Antimony–vacancy pair in germanium: the vacancy has to reach the third shell

An intact dopant–vacancy pair in the diamond lattice cannot travel unless its vacancy moves out at least as far as a third-neighbour site. Section 2 is a WRONG calculation, which misses this by borrowing a jump from the face-centred cubic (fcc) lattice. The correct diffusivity is equation (7).

1. Model and conventions

Geometry. Let a be the cubic lattice constant, and write positions in units of a/4. The substitutional dopant sits at the origin, with the four bond vectors

b₁ = (1, 1, 1), b₂ = (1, −1, −1), b₃ = (−1, 1, −1), b₄ = (−1, −1, 1).

They sum to zero, each has squared length 3, and bᵢ·bⱼ = −1 for i ≠ j. The bond length is d = √3 a/4, and the unit vectors along the bonds are nᵢ = bᵢ/√3. A site r on the dopant's sublattice has the neighbours r + bᵢ, and a site on the other sublattice has the neighbours r − bᵢ. When the dopant changes sublattice, all these vectors reverse and the rates stay the same. The neighbour shells, numbered by distance, have squared radii 3, 8, 11, 16, 19 and so on. The first three hold 4, 12 and 12 sites.

Jumps. We take one dopant and one vacancy in an otherwise perfect crystal at temperature T, with no applied force. Every jump takes the vacancy along one bond, and jumps have no memory. All rates are per bond. A vacancy in shell m has the interaction energy Uₘ with the dopant. For a jump from shell l to shell m, in which a host atom moves, we assume a saddle point lying E₀ above the mean of the two site energies:

wₗₘ = w₀ exp[−(Uₘ − Uₗ)/(2k_BT)], with w₀ = ν exp(−E₀/k_BT).   (1)

Here ν is the attempt frequency and k_B is Boltzmann's constant. These rates obey detailed balance. The dopant moves by exchanging places with a vacancy in the first shell, at the rate wₓ = ν exp(−Eₓ/k_BT). "Intact" means that the vacancy stays within the first three shells: jumps leading farther out are given the rate zero.

From jumps to a diffusivity. The pair diffusivity D is defined by the mean square displacement of the dopant, which is 6Dt at long times t. If the vacancy spends the fraction p₁ of its time in the first shell, the dopant jumps at the mean rate p₁wₓ.

Let g(r) be the mean unit vector of the next dopant jump, given that the vacancy is now at r. The threefold symmetry about a bond gives g(bᵢ) = u nᵢ, with a single number u. Just after an exchange the vacancy is directly behind the dopant, so the mean of the next jump is −u times the last one. Repeating this argument, the mean cosine between jumps N steps apart is (−u)ᴺ. For 0 ≤ u < 1, the sum over N = 1, 2, … gives the correlation factor f, and with it D:

f = 1 + 2 Σ (−u)ᴺ = (1 − u)/(1 + u),
D = (d²/6) p₁wₓf = (a²/32) p₁wₓf.   (2)

To find u we use the first-step rule for a walk without memory. The total rate of leaving r, multiplied by g(r), equals the sum over the possible jumps of the rate times g at the destination. An exchange from bᵢ contributes wₓnᵢ to that sum.

2. The attempt (WRONG)

(W1) As in an fcc crystal, let the vacancy pass directly from one first-neighbour site to another. Each of the other three is reached at a rate wᵣ. Both ends of the jump have the energy U₁, so (1) gives wᵣ = w₀.

(W2) The vacancy can then circle the dopant without leaving the first shell. Drop the outer shells and set p₁ = 1.

(W3) The other three unit vectors sum to −nᵢ, so the first-step rule reads

(wₓ + 3wᵣ)u = wₓ − wᵣu.

Hence u = wₓ/(wₓ + Γ_W), with the reorientation rate Γ_W = 4w₀.

(W4) Equation (2) then gives

D_W = (a²/32) wₓΓ_W/(2wₓ + Γ_W).   WRONG

With the model parameters of section 6, the wrong answer at 600 °C is D_W = 6.52 × 10⁻⁶ cm²/s.

3. The symptom

Formula (W4) contains none of the energies U₁, U₂ and U₃. It claims that the pair keeps moving at the same speed however hard we make it for the vacancy to leave the first shell.

Test that claim by blocking the way out, w₁₂ = 0, which is the situation that (W2) describes. A vacancy at bᵢ has four bonds. One leads to the dopant, and the other three lead to the second-shell sites bᵢ − bⱼ and are now blocked. The exchange is the one jump left. After it the vacancy is again in the first shell, and the one jump left is the reverse exchange. The dopant never gets farther than d from its starting point, so D = 0. The attempt gives a finite diffusivity for a pair that cannot travel.

4. The faulty line

The fault is in (W1). In an fcc lattice the first neighbours (a/2)(1, 1, 0) and (a/2)(1, 0, 1) are a/√2 apart, which is also their distance from the origin. The dopant and these two sites form a triangle of nearest neighbours, so the direct jump exists.

In the diamond lattice two first neighbours are separated by bᵢ − bⱼ, whose squared length is 8. Their distance is √(8/3) d = 1.63 d, so no bond joins them. More generally, every bond changes the sublattice, so every closed ring has an even number of members and there are no triangles. Line (W2) rests on the missing jump. Lines (W3) and (W4) are correct algebra for a walk that the lattice does not allow.

5. The mended derivation

Step 1: find the allowed paths. The second-shell site bᵢ − bⱼ has the four neighbours bᵢ − bⱼ + bₖ:

• k = j gives bᵢ, in the first shell.
• k = i gives 2bᵢ − bⱼ, of squared radius 19, in the fifth shell.
• The two remaining values of k give sites of squared radius 11, in the third shell.

Each second-shell site is thus bonded to just one first-shell site. The first two shells fall into four separate branches, each made of one site bᵢ and its three second-shell neighbours. A vacancy confined to these shells comes back to the dopant through the site by which it left. Every exchange then undoes the previous one, and the dopant oscillates between two sites.

To change branch, the vacancy has to go at least as far out as the third shell. For distinct i, j and k, the third-shell site bᵢ − bⱼ + bₖ is bonded to both bᵢ − bⱼ and bₖ − bⱼ. Its other two neighbours, of squared radii 16 and 24, lie outside the intact pair. It therefore joins branch i to branch k and closes the six-membered ring

dopant, bᵢ, bᵢ − bⱼ, bᵢ − bⱼ + bₖ, bₖ − bⱼ, bₖ.

An example is (0, 0, 0), (1, 1, 1), (0, 2, 2), (−1, 3, 1), (−2, 2, 0), (−1, 1, −1). The vacancy visits the shells 1, 2, 3, 2, 1 in four host jumps. This is the shortest route between two different first-shell sites, because the number of jumps has to be even and two host jumps starting in the first shell cannot change the branch.

Step 2: apply the first-step rule to these paths. For the first, second and third shells in turn,

(wₓ + 3w₁₂) g(bᵢ) = wₓnᵢ + w₁₂ Σⱼ g(bᵢ − bⱼ),
(w₂₁ + 2w₂₃) g(bᵢ − bⱼ) = w₂₁ g(bᵢ) + w₂₃ Σₖ g(bᵢ − bⱼ + bₖ),
2 g(bᵢ − bⱼ + bₖ) = g(bᵢ − bⱼ) + g(bₖ − bⱼ).   (3)

The sum over j has the three terms j ≠ i, and the sum over k has the two terms k ≠ i, j. The rate w₃₂ has cancelled from the last line.

Step 3: use the symmetry. The plane containing bᵢ and bⱼ is a mirror plane, so g(bᵢ − bⱼ) = αnᵢ + βnⱼ with two unknown numbers α and β. The last line of (3) gives α(nᵢ + nₖ)/2 + βnⱼ in the third shell. The two vectors nₖ add up to −nᵢ − nⱼ, so the sum over k is (α/2)nᵢ + (2β − α/2)nⱼ. The sum over j in the first line is (3α − β)nᵢ. Comparing coefficients gives

(wₓ + 3w₁₂)u = wₓ + w₁₂(3α − β),
(w₂₁ + 3w₂₃/2)α = w₂₁u,
w₂₁β = −w₂₃α/2.   (4)

Step 4: solve. The last two equations give α = 2w₂₁u/(2w₂₁ + 3w₂₃) and β = −w₂₃u/(2w₂₁ + 3w₂₃). Then 3u − (3α − β) = 8w₂₃u/(2w₂₁ + 3w₂₃), and the first equation becomes

u = wₓ/(wₓ + Γ), with Γ = 8w₁₂w₂₃/(2w₂₁ + 3w₂₃).   (5)

Step 5: weight the shells. The Boltzmann distribution over 4, 12 and 12 sites gives

1/p₁ = 1 + 3 exp[−(U₂ − U₁)/k_BT] + 3 exp[−(U₃ − U₁)/k_BT].   (6)

Putting (5) into (2) gives f = Γ/(2wₓ + Γ) and the result

D = (a²/32) p₁ wₓΓ/(2wₓ + Γ) = (a²/32) p₁/(1/wₓ + 2/Γ).   (7)

This passes the test of section 3, since Γ and D vanish for w₁₂ = 0. They also vanish for w₂₃ = 0, however fast the exchange is, which is the third-neighbour requirement. A model that keeps the first shell alone reproduces (7) if it carries the factor p₁ and uses the effective rate wᵣ = Γ/4 in place of w₀.

The barrier that was missed. In the limit w₂₁ ≫ w₂₃, equation (5) becomes Γ = 4w₁₂w₂₃/w₂₁ = 4w₀ exp(−ΔE/k_BT), where

ΔE = (U₂ + U₃)/2 − U₁.   (8)

If the exchange is also fast compared with both Γ and Γ_W, the two answers reduce to

D = (a²/16) p₁ν exp[−(E₀ + ΔE)/k_BT],
D_W = (a²/16) ν exp(−E₀/k_BT).

The barrier E₀ + ΔE is the height of the saddle between the second and third shells, measured from the first shell. The attempt leaves out the part ΔE.

6. Size of the error for antimony in germanium at 600 °C

We represent the pair by a model with these assumed parameters:

• lattice constant a = 0.57 nm;
• attempt frequency ν = 1 × 10¹³ s⁻¹;
• host barrier E₀ = 0.4 eV and exchange barrier Eₓ = 0.3 eV;
• point charges +q on the antimony and −zq on the vacancy, with z = 2 and q the elementary charge.

The site energies are taken to be Uₘ = −zq²/(4πε₀εrₘ), where ε₀ is the vacuum permittivity and the shell radii are r₁ = √3 a/4, r₂ = √8 a/4 and r₃ = √11 a/4. For ε we use the compiled static dielectric constant of germanium, 16.2 (Ioffe Institute, 300 K), and assume that it holds at the anneal temperature and down to the bond length. The results below belong to this model and are not measured properties of antimony in germanium.

At T = 873.15 K the thermal energy is k_BT = 0.0752 eV. The site energies are

U₁ = −0.720 eV, U₂ = −0.441 eV, U₃ = −0.376 eV,

so that ΔE = 0.312 eV. Equation (1) gives w₀ = 4.91 × 10¹⁰ s⁻¹, and the other rates are

w₁₂ = 0.156 w₀, w₂₁ = 6.39 w₀, w₂₃ = 0.650 w₀, wₓ = 3.78 w₀.

The two calculations compare as follows.

• Reorientation rate: wrong 1.96 × 10¹¹ s⁻¹, mended 2.71 × 10⁹ s⁻¹.
• First-shell fraction p₁: wrong 1, mended 0.906.
• Correlation factor f: wrong 0.346, mended 0.00725.
• Pair diffusivity: wrong 6.52 × 10⁻⁶ cm²/s, mended 1.24 × 10⁻⁷ cm²/s.
• Apparent activation energy, −d(ln D)/d(1/k_BT) at fixed model parameters: wrong 0.365 eV, mended 0.658 eV.

The difference shows in the probability P that an exchange undoes the previous one. The other three directions share the remaining probability equally, so u = P − (1 − P)/3 and P = (1 + 3u)/4. The attempt gives P = 0.614, and the mended walk gives P = 0.989.

Dividing (W4) by (7) gives the error factor

D_W/D = (1/p₁) × (Γ_W/Γ) × (2wₓ + Γ)/(2wₓ + Γ_W).   (9)

Its three factors are 1.10, 72.5 and 0.659. The attempt overestimates the pair diffusivity by a factor of 52.7, and the root-mean-square displacement in a given anneal time by a factor of 7.26. It underestimates the apparent activation energy by 0.29 eV.

Because Γ < Γ_W, the ratio (9) rises steadily with wₓ, from 1/p₁ = 1.10 for slow exchange to Γ_W/(p₁Γ) = 80.1 for fast exchange. With the exchange barrier assumed to be 0.6 eV instead, the factor is 3.78, and with 0.9 eV it is 1.16. For slow exchange both formulas become proportional to wₓ and the reorientation rate drops out, so near agreement in that limit is no evidence that the direct jump of (W1) exists.

The exchange barrier Eₓ is varied in the figure, which shows D_W and D at 600 °C with all other model parameters held fixed. At low barriers reorientation limits the motion, and the curves level off a factor of 80.1 apart. The wrong curve bends down near Eₓ = 0.35 eV, where 2wₓ = Γ_W, and the mended one only near 0.67 eV, where 2wₓ = Γ; at still higher barriers exchange limits both, and their ratio tends to 1/p₁ = 1.10.

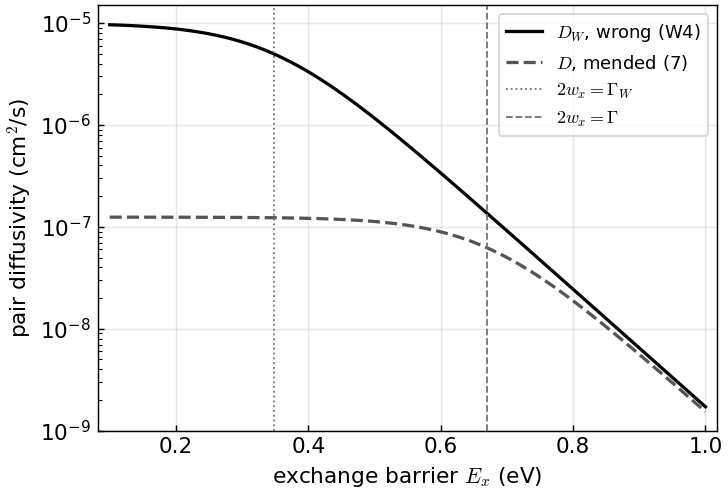

